## Appendix: The heat sink beneath the melt

The standard estimates for pulsed melting treat the material below the irradiated surface as one homogeneous half-space. This appendix replaces that assumption by a semiconductor film of thickness $d$ on a buried oxide. The oxide reflects part of the heat back toward the surface, which lowers the melt threshold, deepens the melt and slows regrowth.

### Premises and conventions

Heat flows along $z$, with $z=0$ at the irradiated surface and $z$ increasing into the stack. The light is absorbed at $z=0$, and the surface loses no heat to the outside. A top-hat pulse of incident fluence $E$ and length $\tau$ supplies the constant absorbed flux

$$q=\frac{(1-R)E}{\tau},\qquad 0<t<\tau .$$

The reflectance $R$, the conductivity $k$ and the heat capacity per volume $\rho c$ of the film are constants. The stack starts at $T_0$, the film melts at $T_m$, and $L_v$ is the latent heat per volume. Further symbols are

$$\Delta T=T_m-T_0,\qquad \kappa=\frac{k}{\rho c},\qquad e=\sqrt{k\rho c}.$$

The effusivity $e$ measures how readily a half-space takes up heat. The oxide has conductivity $k_o$ and effusivity $e_o<e$. Temperature and heat flux are continuous at the film–oxide interface.

### Where the assumption enters

Let $\theta=T-T_0$, and let a hat denote the Laplace transform with respect to time. The heat equation in the film becomes $\hat\theta''=p^2\hat\theta$ with $p=\sqrt{s/\kappa}$, and its general solution is

$$\hat\theta=A e^{-pz}+B e^{pz}.$$

In a homogeneous half-space the temperature must stay bounded as $z\to\infty$, so $B=0$. This is the step at which the assumption enters. The surface condition $kpA=\hat q$ then gives $\hat\theta(0)=\hat q/(e\sqrt s)$, since $kp=e\sqrt s$. For constant flux the surface temperature rise is

$$\theta(0,t)=\frac{q}{e}\int_0^t\frac{dt'}{\sqrt{\pi t'}}=\frac{2q}{e}\sqrt{\frac{t}{\pi}} .$$

Setting this equal to $\Delta T$ at $t=\tau$ yields the half-space threshold

$$E_0=\frac{\Delta T\,\sqrt{\pi k\rho c\,\tau}}{2(1-R)} .$$

The same choice $B=0$ underlies the regrowth estimate. There the upper boundary of the solid is taken to jump from $T_0$ to $T_m$ at $t=0$ and to remain at $T_m$. The melt is uniform at $T_m$, it absorbs no light at the moment considered, and the displacement of the boundary is neglected in the conduction problem. All heat entering the solid is then latent heat, and the Stefan condition gives

$$v_0=\frac{k\,\Delta T}{L_v\sqrt{\pi\kappa t}},$$

with $v_0>0$ for solidification.

### Dropping the assumption

In a film of finite thickness both exponentials remain. The oxide is treated as a half-space, so its solution is $Ce^{-p_o(z-d)}$, with $k_op_o=e_o\sqrt s$. The three conditions are

$$e\sqrt s\,(A-B)=\hat q,$$

$$Ae^{-pd}+Be^{pd}=C,$$

$$e\left(Ae^{-pd}-Be^{pd}\right)=e_oC .$$

Eliminating $C$ from the last two gives

$$B=\Gamma Ae^{-2pd},\qquad \Gamma=\frac{e-e_o}{e+e_o}.$$

The number $\Gamma$ is the reflection coefficient for heat at the buried interface. It lies between 0 and 1 because $0<e_o<e$. The surface temperature follows from $\hat\theta(0)=A+B$:

$$\hat\theta(0)=\frac{\hat q}{e\sqrt s}\,\frac{1+\Gamma e^{-2pd}}{1-\Gamma e^{-2pd}}
=\frac{\hat q}{e\sqrt s}\left[1+2\sum_{n=1}^{\infty}\Gamma^n e^{-2npd}\right].$$

Each term $n$ belongs to heat that has made $n$ round trips through the film. The inverse transform of $e^{-a\sqrt s}/\sqrt s$ is $e^{-a^2/(4t)}/\sqrt{\pi t}$. With $a=2nd/\sqrt\kappa$, the surface response to a unit pulse of heat per area is

$$K(t)=\frac{1}{e\sqrt{\pi t}}\left[1+2\sum_{n=1}^{\infty}\Gamma^n e^{-n^2d^2/(\kappa t)}\right].$$

### Correction to the threshold

Since $K>0$, the surface temperature rises throughout the pulse, and the threshold is set by $\theta(0,\tau)=\Delta T$. Integrating $qK$ over the pulse with the substitution $t=\tau v^2$ gives

$$\theta(0,\tau)=\frac{2q}{e}\sqrt{\frac{\tau}{\pi}}\;F,\qquad F=1+2\sum_{n=1}^{\infty}\Gamma^n g(n\delta),$$

where

$$\delta=\frac{d}{\sqrt{\kappa\tau}},\qquad g(x)=\int_0^1e^{-x^2/v^2}dv=e^{-x^2}-\sqrt\pi\,x\,\mathrm{erfc}(x).$$

The threshold of the film is therefore

$$E_f=\frac{E_0}{F}.$$

Keeping one round trip, and expanding the quotient to first order in it, gives the first correction:

$$\boxed{E_f\simeq E_0\left[1-2\Gamma g(\delta)\right]}$$

The omitted round trips can be bounded. Because $g'(x)=-\sqrt\pi\,\mathrm{erfc}(x)<0$, every $g(n\delta)$ with $n\ge2$ is at most $g(2\delta)$, so

$$0<F-\left[1+2\Gamma g(\delta)\right]\le\frac{2\Gamma^2g(2\delta)}{1-\Gamma}.$$

Two limits check the result. For $\delta\to\infty$, $g\to0$ and the half-space threshold returns. For $\delta\to0$, $g\to1$ and the geometric sum gives $F\to(1+\Gamma)/(1-\Gamma)=e/e_o$. The threshold then contains the effusivity of the oxide in place of that of the film.

### Consequences for depth and velocity

The energy-balance estimate assigns all absorbed fluence above threshold to latent heat. For $E$ above both thresholds, the melt depths on the half-space and in the film are

$$h_0=\frac{(1-R)(E-E_0)}{L_v},\qquad h_f=\frac{(1-R)(E-E_f)}{L_v}.$$

Their difference does not depend on $E$. To first order it is

$$h_f-h_0\simeq\frac{\Gamma g(\delta)\,\Delta T\,e\sqrt{\pi\tau}}{L_v}.$$

For regrowth, the surface temperature is prescribed as $\hat\theta(0)=\Delta T/s$, and the flux is the unknown. Inverting the relation between $\hat\theta(0)$ and $\hat q$ exchanges numerator and denominator, which amounts to replacing $\Gamma$ by $-\Gamma$ in the series. Hence

$$v_f=v_0\left[1+2\sum_{n=1}^{\infty}(-\Gamma)^n e^{-n^2d^2/(\kappa t)}\right]
\simeq v_0\left[1-2\Gamma e^{-d^2/(\kappa t)}\right].$$

The terms of this series alternate in sign and decrease in magnitude. The error of the first correction is thus smaller than the next term, $2\Gamma^2e^{-4d^2/(\kappa t)}$, relative to $v_0$.

At $t=\tau$ the two first corrections can be compared directly. Since $g(\delta)<e^{-\delta^2}$ for $\delta>0$, the fractional correction to the velocity exceeds that to the threshold. The threshold averages the reflected heat over the pulse, whereas the velocity depends on the flux at its end.

### Size for a film on buried oxide

Consider a model semiconductor film of thickness 500 nm on 1000 nm of buried oxide, irradiated for 20 ns from 300 K. The film has the following assumed parameters:

- conductivity 40 W/(m K) and heat capacity 2 J/(cm³ K);
- melting temperature 1700 K and latent heat 4000 J/cm³;
- reflectance 0.6, the same for solid and melt.

The oxide has an assumed conductivity of 1.5 W/(m K) and an assumed heat capacity of 2 J/(cm³ K). The numbers below are results for this model stack.

The finite oxide thickness can be tested against the half-space treatment. Up to threshold, the top of the oxide is no more than $\Delta T$ above $T_0$. In an oxide half-space, the rise at depth $b$ below its top is therefore at most $\Delta T\,\mathrm{erfc}[b/(2\sqrt{\kappa_o\tau})]$, where $\kappa_o$ is the oxide diffusivity. Holding the plane at depth $b$ at $T_0$ instead changes the temperature above it by no more than this amount, by the maximum principle. With $b$ equal to the oxide thickness, the bound is 7.8 × 10⁻⁹ of $\Delta T$.

The diffusion length $\sqrt{\kappa\tau}$ in the film is 632 nm, so $\delta=$ 0.791. The effusivities give $\Gamma=$ 0.676. The first correction lowers the threshold by 22.4 percent. The full series gives a reduction of 19.0 percent.

| Quantity | Half-space | First correction | Full series |
|---|---:|---:|---:|
| Threshold fluence (J/cm²) | 0.392 | 0.304 | 0.318 |
| Melt depth at 0.45 J/cm² (nm) | 57.7 | 146 | 132 |
| Regrowth velocity at $t=\tau$ (m/s) | 12.5 | 3.46 | 4.37 |

The melt depth more than doubles at this fluence, although the threshold changes by a smaller fraction. The reason is that $h$ depends on the difference $E-E_0$, so a given shift in threshold weighs more heavily the closer $E$ lies to it. The velocity row belongs to the separate step-temperature problem defined above, with the full film thickness below the boundary.

The dependence on film thickness follows from the same formulas, with all other parameters unchanged:

| $d$ (nm) | $E_f/E_0$, first correction | $E_f/E_0$, full series | $v_f/v_0$, first correction | $v_f/v_0$, full series |
|---:|---:|---:|---:|---:|
| 300 | 0.492 | 0.618 | -0.079 | 0.221 |
| 500 | 0.776 | 0.810 | 0.277 | 0.350 |
| 800 | 0.950 | 0.953 | 0.727 | 0.729 |
| 1000 | 0.985 | 0.985 | 0.889 | 0.889 |

In the thinnest film of the table, the first correction turns the velocity negative, while the full series keeps it positive. The sign change of the truncated form occurs where $2\Gamma e^{-d^2/(\kappa t)}=1$, that is, for $2\Gamma>1$, at

$$d_*=\sqrt{\kappa t\,\ln(2\Gamma)} .$$

For $t=\tau$ this thickness is 347 nm. Below it, further round trips must be kept to obtain even the sign of the regrowth velocity.

The plot below shows the threshold and the regrowth velocity relative to their half-space values against film thickness, for $t=\tau=$ 20 ns and the other parameters of the model stack unchanged. In thick films each first correction merges with its full series, and in thinner films it falls increasingly below it. The truncated velocity crosses zero at $d_*$, while the full series stays positive over the whole range shown.

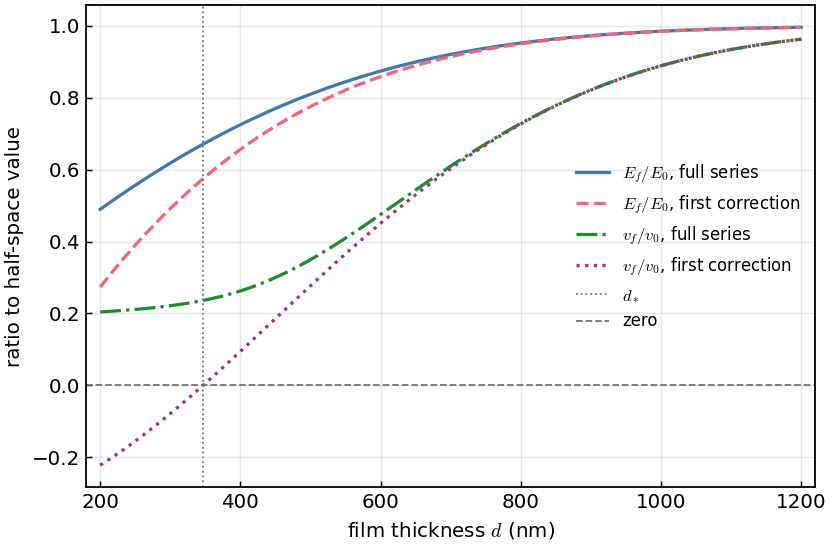

